## Parentage in conjugate shells: the response of a removal strength

Model Fe²⁺ as the term $3d^6\,{}^5D$ outside closed shells, and remove one $d$ electron to leave $3d^5\,{}^6S$. How does the strength of this process respond to a change of the final term, the direction of transfer, the occupation or the orbital angular momentum? We assume pure $LS$ coupling, single configurations and the same radial orbital before and after the transfer.

### The conjugation relation

Let $a^\dagger_{m\mu}$ create an electron with orbital and spin projections $m,\mu$ in a shell $l$. With Condon–Shortley phases, real coefficients of fractional parentage are defined by

$$
\langle l^N SL|a^\dagger_{m\mu}|l^{N-1}S'L'\rangle=(-1)^{N-1}\sqrt N\,(l^{N-1}S'L'|\}l^NSL)\,\langle L'M_L',lm|LM_L\rangle\langle S'M_S',\tfrac12\mu|SM_S\rangle. \tag{1}
$$

Projections and labels of repeated terms are suppressed in the states. Write $g=(2S+1)(2L+1)$, and $g'$ likewise. The removal strength $W$ is the squared matrix element of $a_{m\mu}$, summed over $m,\mu$ and the final projections. By (1), $W=N(l^{N-1}S'L'|\}l^NSL)^2$, and the strengths out of one term add up to $N$.

The unitary particle–hole transformation $C$, with $C^{-1}a^\dagger_{m\mu}C=(-1)^{l-m+1/2-\mu}a_{-m,-\mu}$, commutes with $\mathbf L$ and $\mathbf S$. It maps each term of $l^n$ onto a conjugate term of $l^{4l+2-n}$. Between conjugate states, the left side of (1) therefore becomes an annihilation element from $l^{n+1}$ to $l^n$. Apply (1) to its adjoint, and use for both orbit and spin the symmetry

$$
\langle JM,j\,{-m}|J'M'\rangle=(-1)^{j-m}(-1)^{J'+j-J}\sqrt{\frac{2J'+1}{2J+1}}\,\langle J'M',jm|JM\rangle .
$$

The projections drop out. Absorbing signs that depend on $n$ alone into a common sign for each conjugate configuration gives Racah's relation,

$$
(l^{4l+1-n}S'L'|\}l^{4l+2-n}SL)=(-1)^{S+S'+L+L'-l-1/2}\sqrt{\frac{(n+1)\,g'}{(4l+2-n)\,g}}\;(l^nSL|\}l^{n+1}S'L'). \tag{2}
$$

In a half-filled shell, a term that occurs once is its own conjugate up to a sign. That sign disappears on squaring:

$$
W(l^{4l+2-n}SL\to l^{4l+1-n}S'L')=\frac{g'}{g}\,W(l^{n+1}S'L'\to l^nSL). \tag{3}
$$

### A counting rule and the reference case

A state with $M_S=S$ contains $N_\downarrow=N/2-S$ spin-down electrons. Removing one raises the projection to $S+\tfrac12$, which forces $S'=S+\tfrac12$. The squared spin coefficient in (1) is then $(2S+1)/(2S+2)$. The total strength to parents of higher spin is thus

$$
W_+=N_\downarrow\,\frac{2S+2}{2S+1}. \tag{4}
$$

The five spin-up determinants of $d^4$ form a single quintet, $^5D$. Every removal from $d^5\,{}^6S$ leads to it, so that strength is 5. Equation (3) with $n=4$, $g'=6$ and $g=5\times5$ gives the reference value for $d^6\,{}^5D\to d^5\,{}^6S$:

$W_0$ = 1.20.

Equation (4) gives the same with $N_\downarrow=1$ and $S=2$.

### Four changes

**1. The final term becomes a quartet.** The $M_S'=\tfrac32$ states of $d^5$ couple one spin-up hole to one spin-down electron, giving $L'=0,\dots,4$ once each. The first belongs to $^6S$, and the others are $^4P$, $^4D$, $^4F$ and $^4G$.

*Prediction.* By (4), each quartet reaches $d^4\,{}^5D$ with strength $5/4$, a quarter of the sextet's. According to (3), it needs more than four times the sextet's degeneracy to compensate. The strength should fall for $^4P$ and $^4D$ and rise for $^4F$ and $^4G$.

*Calculation.* With $g'=4(2L'+1)$,

$$
W=\frac{4(2L'+1)}{5\times5}\cdot\frac54=\frac{2L'+1}{5},\qquad \frac{W}{W_0}=\frac{2L'+1}{6}.
$$

The four quartets carry 4.80, which together with $W_0$ accounts for all six electrons.

**2. The transfer is reversed.** An electron is now added to $d^5\,{}^6S$ to form $d^6\,{}^5D$.

*Prediction.* The sextet with $M_S'=\tfrac52$ has five spin-down vacancies, and filling any of them gives $^5D$. Removal drew on a single spin-down electron, so the strength should rise severalfold.

*Calculation.* Define the addition strength $V$ like $W$, with $a^\dagger$ in place of $a$. Summing over the projections of both terms gives $g'V=gW_0$. By (3), $V$ equals the conjugate removal strength, 5, which is 4.17 times $W_0$.

**3. The occupation rises by one.** The process becomes $d^7\,{}^4F\to d^6\,{}^5D$.

*Prediction.* In (4), $N_\downarrow$ doubles and the spin factor grows from $6/5$ to $5/4$. The strength should more than double.

*Calculation.* Equation (3) with $n=3$ requires $W(d^4\,{}^5D\to d^3\,{}^4F)$. Each of the ten spin-up determinants of $d^3$ is reached from two of the five of $d^4$, so the total strength 4 is shared in proportion to the number of orbital states. Seven belong to $^4F$ and three to $^4P$. Hence

$$
W=\frac{5\times5}{4\times7}\cdot4\cdot\frac{7}{10}=\frac52 .
$$

**4. The orbital angular momentum changes.** Keep one electron beyond the half-filled shell, so that $N=2l+2$ and $S=L=l$. The final term has $S'=l+\tfrac12$ and $L'=0$.

*Prediction.* $N_\downarrow$ stays at 1, while the spin factor in (4) decreases towards 1 as $S$ grows. The strength should rise for a $p$ shell and fall for an $f$ shell, by less than one sixth of $W_0$ in the latter case.

*Calculation.* For $n=2l$, the half-filled term has a single parent, reached with strength $2l+1$. Equation (3) gives

$$
W=\frac{2l+2}{(2l+1)^2}\,(2l+1)=\frac{2l+2}{2l+1},
$$

so this channel takes the fraction $W/N=1/(2l+1)$ of all removals.

The removal strength $W$ is plotted against $l$, treated as continuous, with one electron kept beyond the half-filled shell and the $p$, $d$ and $f$ shells marked. Because $N_\downarrow=1$ throughout, the curve is just the spin factor in (4) with $S=l$. It falls from 1.33 for $p^4$ through $W_0$ = 1.20 for $d^6$ to 1.14 for $f^8$, and flattens towards 1, the strength of the single spin-down electron alone.

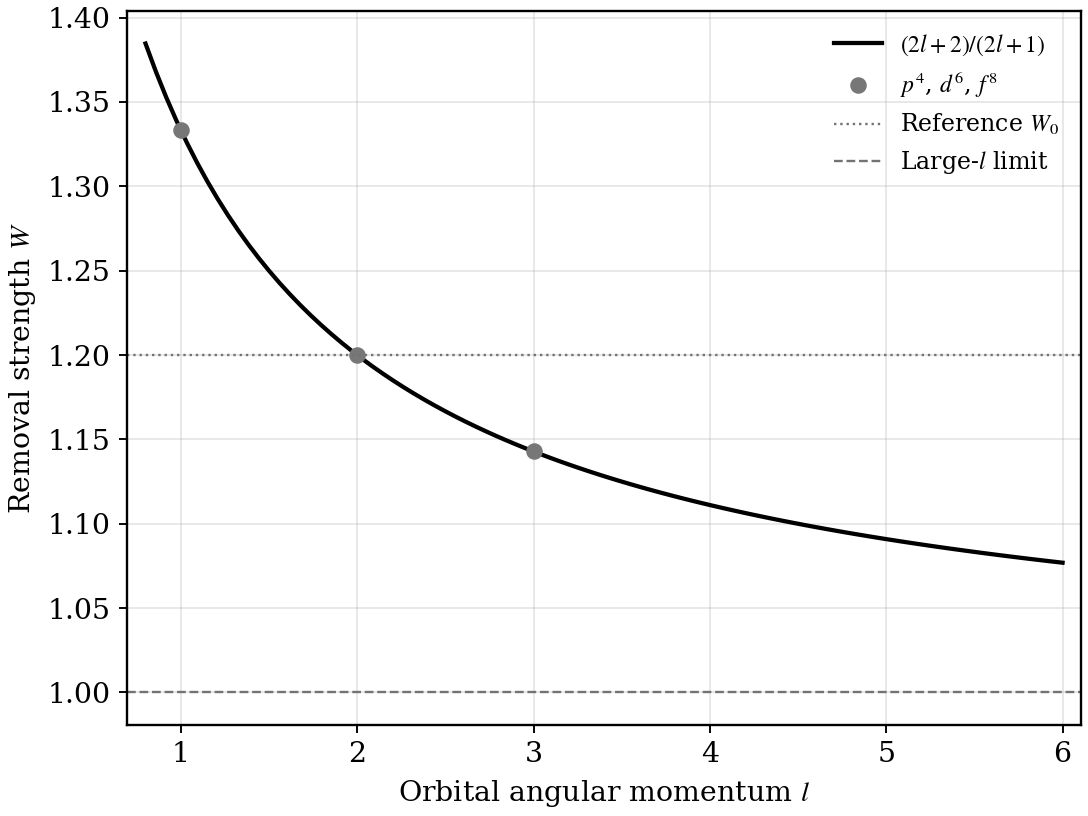

| Change | Process | Strength | Change from $W_0$ (%) |
|---|---|---|---|
| Reference | $d^6\,{}^5D\to d^5\,{}^6S$ | 1.20 | 0 |
| Final term | $d^6\,{}^5D\to d^5\,{}^4P$ | 0.600 | −50 |
| Final term | $d^6\,{}^5D\to d^5\,{}^4D$ | 1 | −16.7 |
| Final term | $d^6\,{}^5D\to d^5\,{}^4F$ | 1.40 | +16.7 |
| Final term | $d^6\,{}^5D\to d^5\,{}^4G$ | 1.80 | +50 |
| Direction | $d^5\,{}^6S\to d^6\,{}^5D$ | 5 | +317 |
| Occupation | $d^7\,{}^4F\to d^6\,{}^5D$ | 2.50 | +108 |
| $l=1$ | $p^4\,{}^3P\to p^3\,{}^4S$ | 1.33 | +11.1 |
| $l=3$ | $f^8\,{}^7F\to f^7\,{}^8S$ | 1.14 | −4.76 |